# Dielectric ratio from the phonon levels

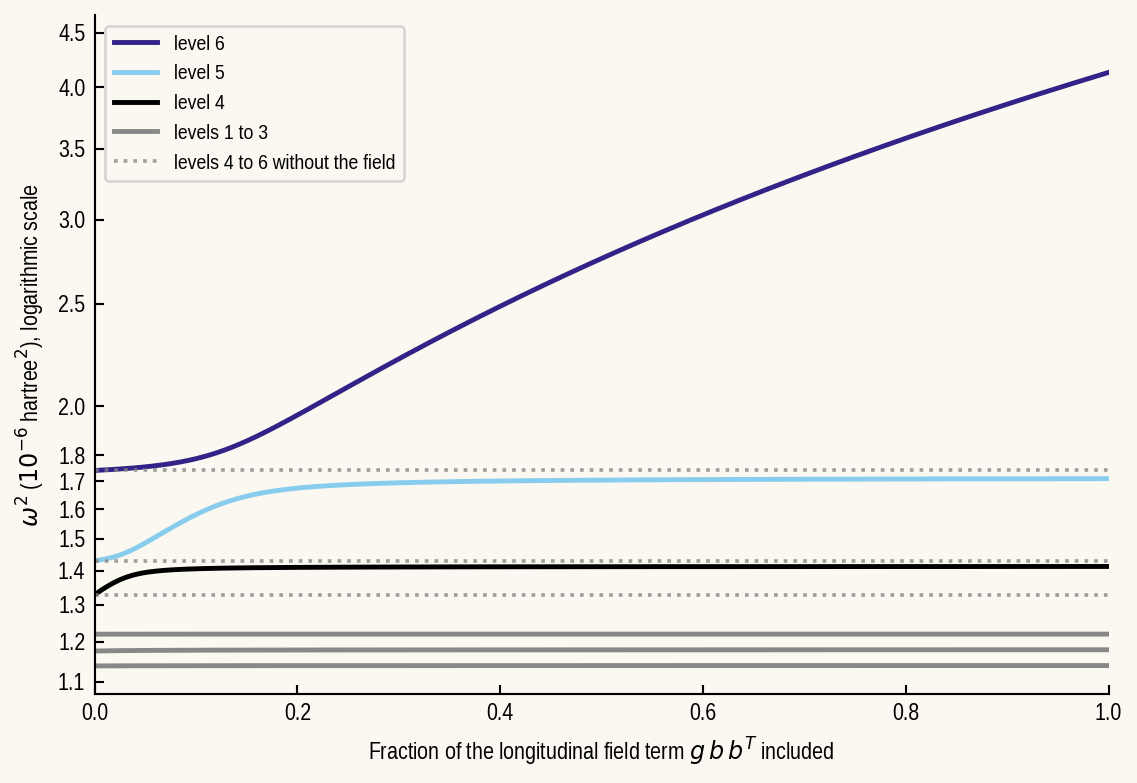

Model crystal, three ions per cell, no real material. The six optical modes at long wavelength, with the longitudinal field along (1,2,2)/3 switched on gradually. Only the two ends are physical: no macroscopic field at 0, the true longitudinal modes at 1.

The black curve rises, then flattens just under the dotted line where light blue began. Light blue does the same under dark blue's old line. Only the top level keeps going.

Idea: the field stiffens a single pattern of motion, $b$, the one that the field drives. At the left edge black starts up far more steeply than the rest, so $b$ is mostly black's old mode. A term $g\,bb^T$ can't lift a level past the next field-free one, so the climb is handed upward, to light blue and then to dark blue.

If so, the product of all six $\omega^2$, divided by its field-free value, must grow linearly with the fraction $x$:

$$R(x) = 1 + x\,\frac{\varepsilon^0-\varepsilon^\infty}{\varepsilon^\infty}$$

Here $\varepsilon^0$ is the static dielectric constant along this direction and $\varepsilon^\infty$ the part with the ions clamped. At $x=1$, $R$ is simply $\varepsilon^0/\varepsilon^\infty$.

The handover makes the product easy. Black ends near light blue's old value and light blue near dark blue's, so those cancel. The grey levels, hardly driven by the field, keep their own values and cancel too. What remains is the dark blue curve divided by the *lowest* dotted line. The two small gaps under the upper dotted lines take off about 3%.

Right edge: dark blue end over lowest dotted line, times 0.97, gives $R(1) \approx 3.0$.

Now the test. Linear growth predicts $R(0.4) \approx 1 + 0.4 \times 2.0 = 1.8$. Dark blue at 0.4 reads about 2.48, and the gaps are still about 3%:

$$\frac{2.48}{1.33}\times 0.97 \approx 1.81$$

It holds, although no single curve is a straight line in $\omega^2$.

With $\varepsilon^\infty = 1.71$ along this direction, $\varepsilon^0 \approx 3.0\times1.71 \approx 5.1$. A static dielectric constant, from vibrational levels and one electronic number.